# Velocity acceptance of a two-gap radio-frequency resonator

## Setup and result

**Geometry.** A conducting tube sits on the axis between two grounded electrodes. Two gaps of equal length $g$ separate it from them. The gap centres lie at $z=-d/2$ and $z=+d/2$, with $g<d$.

**Drive.** The tube potential is $V\cos(\omega t+\phi)$, with amplitude $V>0$ and $\omega=2\pi f$. The field is uniform in each gap and zero inside the tube and outside the electrodes.

**Ion.** Charge $q>0$, velocity $v=\beta c$ along $+z$. Time is set so that the unperturbed ion passes $z=0$ at $t=0$; $\phi$ is then the drive phase at the tube's middle.

**Symbols.** $\lambda=c/f$ is the free-space wavelength, so $\beta\lambda=v/f$ is the distance the ion covers in one period. Further,

$$k=\frac{\omega}{v}=\frac{2\pi}{\beta\lambda},\qquad \theta=\frac{kd}{2}=\frac{\pi d}{\beta\lambda},\qquad x=\frac{kg}{2}=\frac{\pi g}{\beta\lambda},\qquad T=\frac{\sin x}{x}.$$

**Result.** To first order in $V$, the kinetic energy gained is

$$\Delta K(\phi)=-2qV\,T\sin\theta\,\sin\phi ,$$

and its peak over the phase is

$$\Delta K_{\max}=2qV\left|\sin\!\left(\frac{\pi d}{\beta\lambda}\right)\frac{\sin x}{x}\right| .$$

At fixed $v$, $g$ and $V$, the factor $T$ does not contain $d$. If $T\neq0$, the gain is largest where $|\sin\theta|=1$, that is at $d=\left(n+\tfrac12\right)\beta\lambda$ with $n=0,1,2,\dots$ The shortest such spacing is $d=\beta\lambda/2$.

**Why first order.** The force is proportional to $V$, so the ion's departure from $z=vt$ begins at order $V$. Inserting that departure into a work integral that already carries a factor $V$ changes the gain from order $V^2$ on. The first-order gain therefore follows from $z=vt$.

## Derivation 1: work done by the field in the gaps

**Step 1: fields.** Across the first gap the potential goes from $0$ to the tube value, across the second from the tube value to $0$. With $E=-\partial\Phi/\partial z$,

$$E_1=-\frac{V}{g}\cos(\omega t+\phi),\qquad E_2=+\frac{V}{g}\cos(\omega t+\phi).$$

**Step 2: work.** Put $t=z/v$, so $\omega t=kz$:

$$\Delta K=\frac{qV}{g}\left[\int_{d/2-g/2}^{d/2+g/2}\cos(kz+\phi)\,dz-\int_{-d/2-g/2}^{-d/2+g/2}\cos(kz+\phi)\,dz\right].$$

**Step 3: one gap.** For a gap centred at $z_c$,

$$\int_{z_c-g/2}^{z_c+g/2}\cos(kz+\phi)\,dz=\frac{\sin(kz_c+\phi+x)-\sin(kz_c+\phi-x)}{k}=\frac{2\sin x}{k}\cos(kz_c+\phi).$$

Since $k=2x/g$, this equals $g\,T\cos(kz_c+\phi)$. The factor $T$ is the averaging of the drive over the time spent in the gap.

**Step 4: both gaps.** With $kz_c=\pm\theta$,

$$\Delta K=qVT\left[\cos(\phi+\theta)-\cos(\phi-\theta)\right]=-2qVT\sin\theta\sin\phi .$$

**Step 5: peak.** The largest value of $-T\sin\theta\sin\phi$ over $\phi$ is $|T\sin\theta|$. This gives the stated $\Delta K_{\max}$. For $T\sin\theta>0$ the peak is at $\phi=-\pi/2$: the tube potential is $V\sin\omega t$ and rises through zero as the ion passes the middle.

## Derivation 2: total energy in a time-dependent potential

**Step 1: energy balance.** Write the potential as $\Phi(z,t)=V\,U(z)\cos(\omega t+\phi)$. Here $U=1$ in the tube, $U=0$ outside the grounded electrodes, and $U$ is linear across each gap. Let $H=K+q\Phi$. Along the motion

$$\frac{dK}{dt}=-q\dot z\,\frac{\partial\Phi}{\partial z},\qquad \frac{d(q\Phi)}{dt}=q\frac{\partial\Phi}{\partial t}+q\dot z\,\frac{\partial\Phi}{\partial z},$$

so that

$$\frac{dH}{dt}=q\frac{\partial\Phi}{\partial t}.$$

The ion starts and ends where $\Phi=0$. Hence $\Delta K=\Delta H$ and

$$\Delta K=-qV\omega\int_{-\infty}^{\infty}U(z(t))\,\sin(\omega t+\phi)\,dt .$$

No gap field appears. The gain comes from the change of the potential while the ion is on or near the tube.

**Step 2: constant velocity.** With $z=vt$ and $dt=dz/v$,

$$\Delta K=-qVk\int_{-\infty}^{\infty}U(z)\sin(kz+\phi)\,dz=-qVk\,\sin\phi\int_{-\infty}^{\infty}U(z)\cos kz\,dz .$$

The term with $\sin kz\cos\phi$ vanishes because $U$ is even.

**Step 3: the trapezoid as a smeared box.** Let $B(z)=1$ for $|z|<d/2$ and $0$ elsewhere. Averaging this box over displacements $s$ from $-g/2$ to $g/2$ gives

$$U(z)=\frac1g\int_{-g/2}^{g/2}B(z-s)\,ds .$$

For $|z|<(d-g)/2$ every displaced box covers $z$, so $U=1$. For $|z|>(d+g)/2$ none does, so $U=0$. Between these limits the covering fraction is linear in $z$. This is the required profile.

**Step 4: its cosine transform.**

$$\int U\cos kz\,dz=\frac1g\int_{-g/2}^{g/2}ds\int_{s-d/2}^{s+d/2}\cos kz\,dz=\frac1g\int_{-g/2}^{g/2}\frac{2\sin\theta}{k}\cos ks\,ds=\frac{2\sin\theta}{k}\,T .$$

The box supplies $\sin\theta$ and the smearing supplies $T$.

**Step 5: gain.** Inserting this into Step 2,

$$\Delta K=-2qVT\sin\theta\sin\phi .$$

The maximum over $\phi$ is $2qV|T\sin\theta|$, as stated.

## Acceptance of a resonator already built

Now $d$, $g$, $f$ and $V$ are fixed and $v$ varies. Put $r=g/d<1$, so $x=r\theta$, and define the relative gain

$$A(\theta)=\left|\sin\theta\,\frac{\sin r\theta}{r\theta}\right|,\qquad v=\frac{\pi d f}{\theta}.$$

The main band is $0<\theta<\pi$, or $v>df$. In it

$$\frac{d\ln A}{d\theta}=\cot\theta+r\cot r\theta-\frac1\theta,\qquad \frac{d^2\ln A}{d\theta^2}=-\frac{1}{\sin^2\theta}-\frac{r^2}{\sin^2 r\theta}+\frac1{\theta^2}<0 ,$$

where the inequality uses $\sin r\theta<r\theta$. The band thus has a single maximum, at $\theta^*$, and $A$ falls on both sides of it.

For $0<y<\pi$ one has $y\cot y<1$. The first derivative is therefore negative for $\pi/2\le\theta<\pi$, and $\theta^*<\pi/2$. The velocity of largest gain lies above $2df$, because $T$ grows with $v$.

For small $r$, $r\cot r\theta\approx1/\theta-r^2\theta/3$. The condition for the maximum becomes $\cot\theta^*\approx r^2\theta^*/3$, which gives

$$\theta^*\approx\frac{\pi}{2}\left(1-\frac{r^2}{3}\right),\qquad v^*\approx2df\left(1+\frac{g^2}{3d^2}\right).$$

The two optimisations differ: $d=\beta\lambda/2$ is the shortest best spacing for a given velocity, while $v^*$ is the best velocity for a given resonator.

## Numbers for B⁺

**Inputs.** $^{11}\mathrm{B}^+$ of mass 11.009 amu enters at 80 keV; the drive frequency is 13.56 MHz. The model resonator has an assumed gap $g=$ 10 mm and an assumed amplitude $V=$ 1 kV.

**Spacing.** From $v=\sqrt{2K/m}$ (non-relativistic), $v=$ 1180 km/s and $\beta\lambda=$ 87.3 mm. The shortest best spacing is $d=$ 43.7 mm.

**Gain.** $x=$ 0.360 and $T=$ 0.979, so $\Delta K_{\max}=$ 1.957 keV, which is 2.45 % of the entry energy.

**Test of constant velocity.** Take $\phi=-\pi/2$ and solve $m\ddot z=\mp(qV/g)\sin\omega t$ in the first and second gap, with free drift between them and the velocity left free to change. The ion enters the first gap at the same phase as before. The gain is then 1.957 keV.

**Acceptance.** Keep this $d$ and take as accepted the part of the main band where the peak gain is at least 0.9 of its maximum. The edges solve $A(\theta)=$ 0.9 $A(\theta^*)$.

The peak gain $\Delta K_{\max}$ of a singly charged ion is plotted against its velocity within the main band, for $d=$ 43.7 mm, $g=$ 10 mm, $f=$ 13.56 MHz and $V=$ 1 kV. The horizontal line marks 0.9 of the maximum, and the vertical lines mark the edges of the accepted range. The gain falls more steeply towards low velocity than towards high velocity, so the accepted range extends farther above the best velocity than below it.

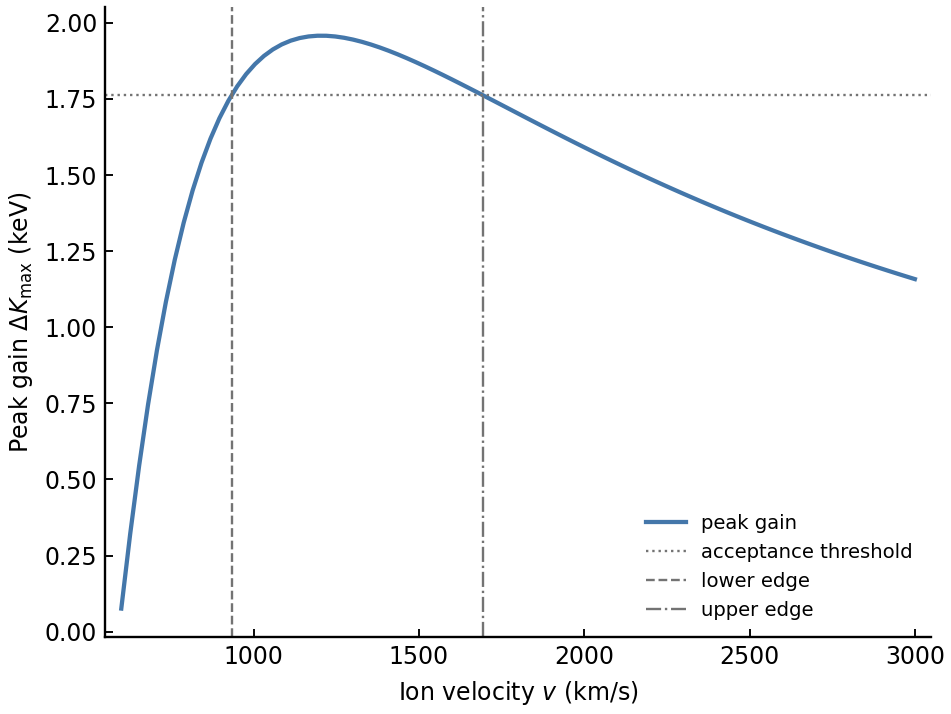

| Point | $v/(2df)$ | $v$ (km/s) | B⁺ energy (keV) |
|---|---|---|---|
| Lower edge | 0.788 | 934 | 49.7 |
| Largest gain | 1.02 | 1210 | 82.8 |
| Upper edge | 1.43 | 1690 | 164 |

**Gain for other masses.** At equal energy and charge, $\theta\propto\sqrt m$. With $\theta=\pi/2$ for B⁺, an ion of four times the mass has $\theta=\pi$ and gains nothing to first order. For $\mathrm{BF_2^+}$ of mass 49.006 amu at 80 keV, $\theta=$ 3.31 and the peak gain is 0.311 keV. If ions arrive at all phases, each species leaves with energies spread from $K-\Delta K_{\max}$ to $K+\Delta K_{\max}$, with its own $\Delta K_{\max}$.

## What each route assumes

**Both routes**

- Motion along the axis, with $z=vt$ inserted in the integral; the result is the first-order term in $V$.
- A sinusoidal drive with one potential over the whole tube at each instant.
- Equal gaps with uniform fields, and $g<d$.

**Derivation 1**

- It needs the force in the gaps and zero force elsewhere.
- Constant velocity enters through the phase $kz$ at which the ion meets each point of the gaps, including the drift between them.
- It needs no total energy function.

**Derivation 2**

- It needs the whole axial force to be $-q\,\partial\Phi/\partial z$, with $\Phi$ known inside the tube as well as in the gaps.
- It needs equal potentials at start and end. If they differ, $q(\Phi_{\text{start}}-\Phi_{\text{end}})$ is added to the integral of $q\,\partial\Phi/\partial t$.
- Constant velocity enters through the time the ion spends at each value of $U$. The evenness of $U$, which follows from the equal gaps, removes the $\cos\phi$ term.